# Dose balance of a finite-volume theta scheme

A dopant profile is stored as one concentration per mesh cell. The question is how the total number of dopant atoms changes in one time step. Cover each answer below until you have written down your own.

## 1. Premises and conventions

- Cell $i$, with $i=1,\dots,N$, has a fixed volume $V_i>0$ and a mean concentration $C_i$ in atoms per volume. The dose is $Q=\sum_i V_iC_i$, a number of atoms.
- An interior face separates two cells. A boundary face belongs to one cell.
- Each face $f$ has a chosen direction and carries **one** rate $J_f$, in atoms per time, counted positive along that direction. Boundary faces are directed into the mesh.
- The sign $s_{if}$ is $+1$ if the direction of $f$ points into cell $i$, $-1$ if it points out of cell $i$, and $0$ if $f$ does not touch cell $i$.
- There are no sources or sinks inside the cells.

A superscript $n$ marks the time level. The theta scheme weights the old and new rates with one number $\theta$, $0\le\theta\le1$, common to all faces:

$$\bar J_f=\theta J_f^{n+1}+(1-\theta)J_f^{n}.$$

For a step $\Delta t$, define the residual of cell $i$ as

$$r_i=V_i\left(C_i^{n+1}-C_i^n\right)-\Delta t\sum_f s_{if}\,\bar J_f .\tag{1}$$

A perfectly solved step has $r_i=0$ in each cell. An iterative solver stops with some remaining $r_i$, so we keep it. Arithmetic is taken as exact in the derivation.

## 2. Sum over the cells

**Predict.** Add equation (1) over all cells. Which faces survive?

**Answer.** Exchange the two finite sums:

$$\sum_i\sum_f s_{if}\bar J_f=\sum_f\Big(\sum_i s_{if}\Big)\bar J_f .$$

An interior face points out of one neighbour and into the other, so its bracket is $-1+1=0$. A boundary face points into its single cell, so its bracket is $1$. With the net boundary inflow $B=\sum_{f\,\in\,\text{boundary}}J_f$, the sum of (1) becomes

$$\boxed{Q^{n+1}-Q^n=\Delta t\left[\theta B^{n+1}+(1-\theta)B^n\right]+\sum_i r_i}\tag{2}$$

The cancellation used neither the shape of the cells, nor the size of $\Delta t$, nor a formula for $J_f$. Equation (2) therefore holds for any fixed mesh, any time step and any diffusivity $D(C)$, under the premises above. If the step equations are solved, $r_i=0$ and the dose changes by $\Delta t$ times the theta-weighted inflow.

## 3. Seal the boundaries

**Predict.** A cap sets the surface rate to zero at both time levels. Is the dose now constant?

**Answer.** Not from the cap alone: the rate through the deep boundary still enters $B$. If all boundary faces are sealed, $B^n=B^{n+1}=0$ and

$$Q^{n+1}-Q^n=\sum_i r_i .$$

Suppose the solver guarantees $|r_i|\le\varepsilon$ in each cell and each step. The triangle inequality over $N$ cells and $M$ steps gives

$$|Q^M-Q^0|\le MN\varepsilon .\tag{3}$$

So "constant to solver tolerance" is a statement about each step, and the bound grows with the number of steps.

## 4. A face rate for $D\propto C^2$

Take the diffusivity law

$$D(C)=D_0\left(\frac{C}{C_0}\right)^2,$$

where $D_0$ is the diffusivity at the reference concentration $C_0$. Let cells $a$ and $b$ have centres a distance $d$ apart, joined by a face of area $A$ directed from $a$ to $b$. To define the face rate, assume a steady one-dimensional flow between the centres. Fick's law is $J=-A\,D(C)\,dC/dx$. Since $J$ does not depend on $x$, integration from $a$ to $b$ gives

$$J\,d=A\int_{C_b}^{C_a}D(C)\,dC,
\qquad
J=\frac{A D_0}{3C_0^2\,d}\left(C_a^3-C_b^3\right).\tag{4}$$

Factoring the difference of cubes shows the face diffusivity:

$$J=A\,D_f\,\frac{C_a-C_b}{d},\qquad D_f=\frac{D_0}{3C_0^2}\left(C_a^2+C_aC_b+C_b^2\right).$$

Both cells use this same $J$, so (2) applies.

**Predict.** Suppose instead that each cell computes the rate with its own diffusivity, $D(C_a)$ in cell $a$ and $D(C_b)$ in cell $b$. Does the pair gain or lose atoms?

**Answer.** Cell $b$ gains at the rate $A D(C_b)(C_a-C_b)/d$, while cell $a$ loses at the rate $A D(C_a)(C_a-C_b)/d$. The pair changes at the rate

$$\frac{A D_0}{C_0^2d}\left(C_b^2-C_a^2\right)(C_a-C_b)
=-\frac{A D_0}{C_0^2d}(C_a-C_b)^2(C_a+C_b).\tag{5}$$

For positive, unequal concentrations this is negative: atoms vanish at the face, whichever side is richer. The premise of one rate per face is what prevents this.

## 5. What a constant dose does not prove

The new rates depend on the unknown concentrations, so for $\theta>0$ and the rate (4) the step is a nonlinear system. Write $x_i$ for a trial value of $C_i^{n+1}$ and $R_i(x)$ for the right side of (1) evaluated with it. Newton's method finds a correction $\delta$ from

$$\sum_j\frac{\partial R_i}{\partial x_j}\,\delta_j=-R_i(x).\tag{6}$$

**Predict.** With all boundaries sealed, what dose does the trial profile have after one full Newton correction, before convergence?

**Answer.** The cancellation of section 2 applies to the trial profile too:

$$\sum_iR_i(x)=\sum_jV_jx_j-Q^n .$$

This is linear in $x$, and its derivative with respect to $x_j$ is $V_j$. Summing (6) over $i$ therefore gives

$$\sum_jV_j\delta_j=-\sum_jV_jx_j+Q^n,
\qquad\text{so}\qquad
\sum_jV_j(x_j+\delta_j)=Q^n .\tag{7}$$

The corrected profile has the old dose, even if its individual residuals are not zero: they cancel in the sum. A constant dose is thus a test of the face bookkeeping, not of convergence.

The correction exists for the rate (4). An off-diagonal entry of the matrix in (6) is $-\theta\Delta t\,A D_0x_j^2/(C_0^2d)\le0$ for neighbours and zero otherwise. Each column sums to $V_j>0$, so its diagonal entry exceeds the summed magnitudes of its other entries. A strictly column-diagonally dominant matrix is invertible.

## 6. Numerical illustration: zinc under a cap

Consider a model of zinc in GaAs with the law $D\propto C^2$. The assumed parameters are $C_0$ = 10¹⁹ cm⁻³ and $D_0$ = 10⁻¹³ cm²/s, so the profiles below are those of the model. Three cells of equal cross-section have widths $w_1,w_2,w_3$ of 40, 60 and 100 nm, counted from the surface. The surface is capped and the deep boundary is sealed as well. One step lasts 300 s with $\theta$ = 0.5.

Let $p_i=C_i^n/C_0$ and $u_i=C_i^{n+1}/C_0$. The centre distances are $d_1=(w_1+w_2)/2$ and $d_2=(w_2+w_3)/2$. Define

$$k_f=\frac{D_0\Delta t}{3d_f},\qquad
q_f=k_f\left[\theta\left(u_f^3-u_{f+1}^3\right)+(1-\theta)\left(p_f^3-p_{f+1}^3\right)\right],\qquad f=1,2.$$

Here $k_1$ = 20 nm and $k_2$ = 12.5 nm. Dividing (1) by $AC_0$ and setting the residuals to zero gives

$$w_1(u_1-p_1)=-q_1,\qquad w_2(u_2-p_2)=q_1-q_2,\qquad w_3(u_3-p_3)=q_2 .$$

**Predict.** Newton's method starts from the old profile. Which row of the table below will not change from column to column?

| Quantity | Old profile | First Newton iterate | Fifth Newton iterate |
|---|---:|---:|---:|
| $C_1/C_0$ | 1 | 0.790 | 0.773 |
| $C_2/C_0$ | 0.6 | 0.688 | 0.696 |
| $C_3/C_0$ | 0.2 | 0.232 | 0.233 |
| Dose per area (cm⁻²) | 9.60 × 10¹³ | 9.60 × 10¹³ | 9.60 × 10¹³ |

**Answer.** The dose row. The first iterate already has the old dose, as (7) requires, yet its residual in the surface cell is 1.09 × 10¹² cm⁻². It is not a solution of the step.

The concentration divided by $C_0$ is plotted against the time step $\Delta t$ for the surface cell in the first and fifth Newton iterates, and for the width-weighted mean over the mesh in the first iterate. The old profile, the cell widths, $D_0$ = 10⁻¹³ cm²/s, $C_0$ = 10¹⁹ cm⁻³ and $\theta$ = 0.5 are held fixed. The mean, and with it the dose, stays constant, while the two surface values move apart as the step gets longer.

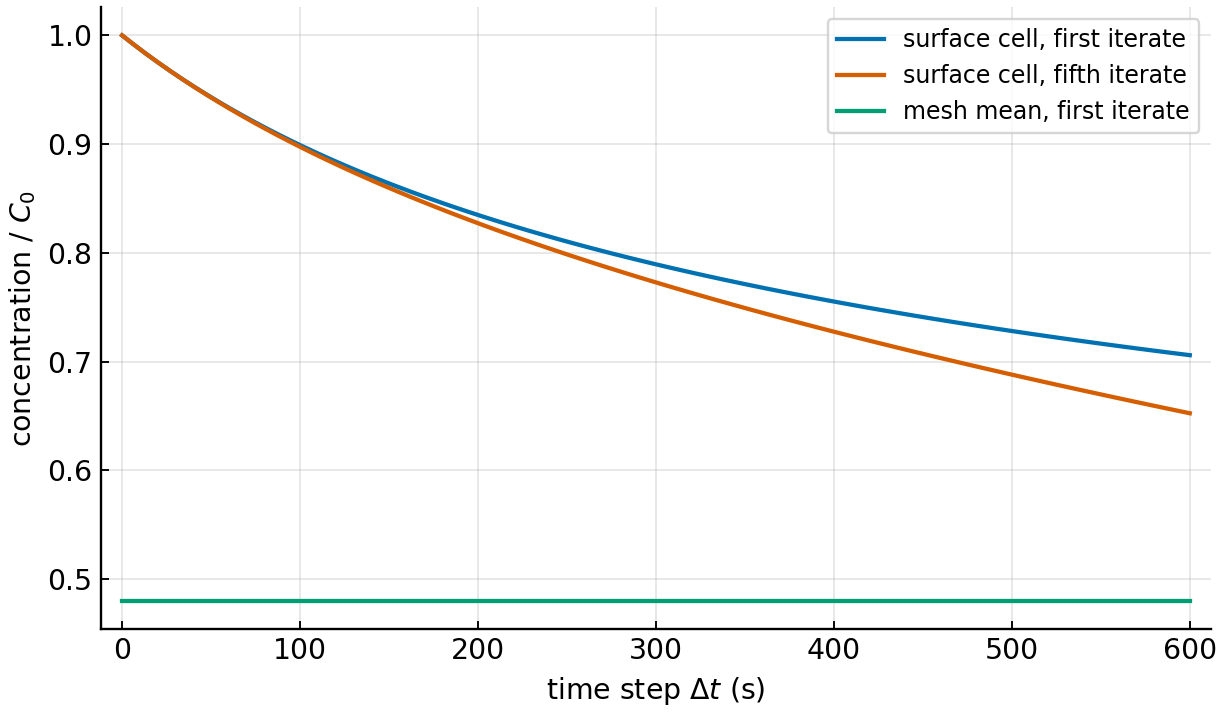

In the fifth iterate each residual is smaller in magnitude than 1000 cm⁻². If each of 1000 steps met this limit, (3) would bound the accumulated dose error by a fraction 3.12 × 10⁻⁸ of the initial dose.

Now break the premise. Take one explicit step, $\theta=0$, from the same old profile, and let each cell use its own diffusivity. Adding (5) over the two interior faces, multiplying by $\Delta t$ and dividing by $A$ gives a loss per area of

$$D_0\,\Delta t\,C_0\left[\frac{(p_1-p_2)^2(p_1+p_2)}{d_1}+\frac{(p_2-p_3)^2(p_2+p_3)}{d_2}\right],$$

which is 2.02 × 10¹³ cm⁻², or 21 % of the dose, although both boundaries are sealed. With one rate per face, the same explicit step has $r_i=0$ and $B=0$, and by (2) it loses nothing.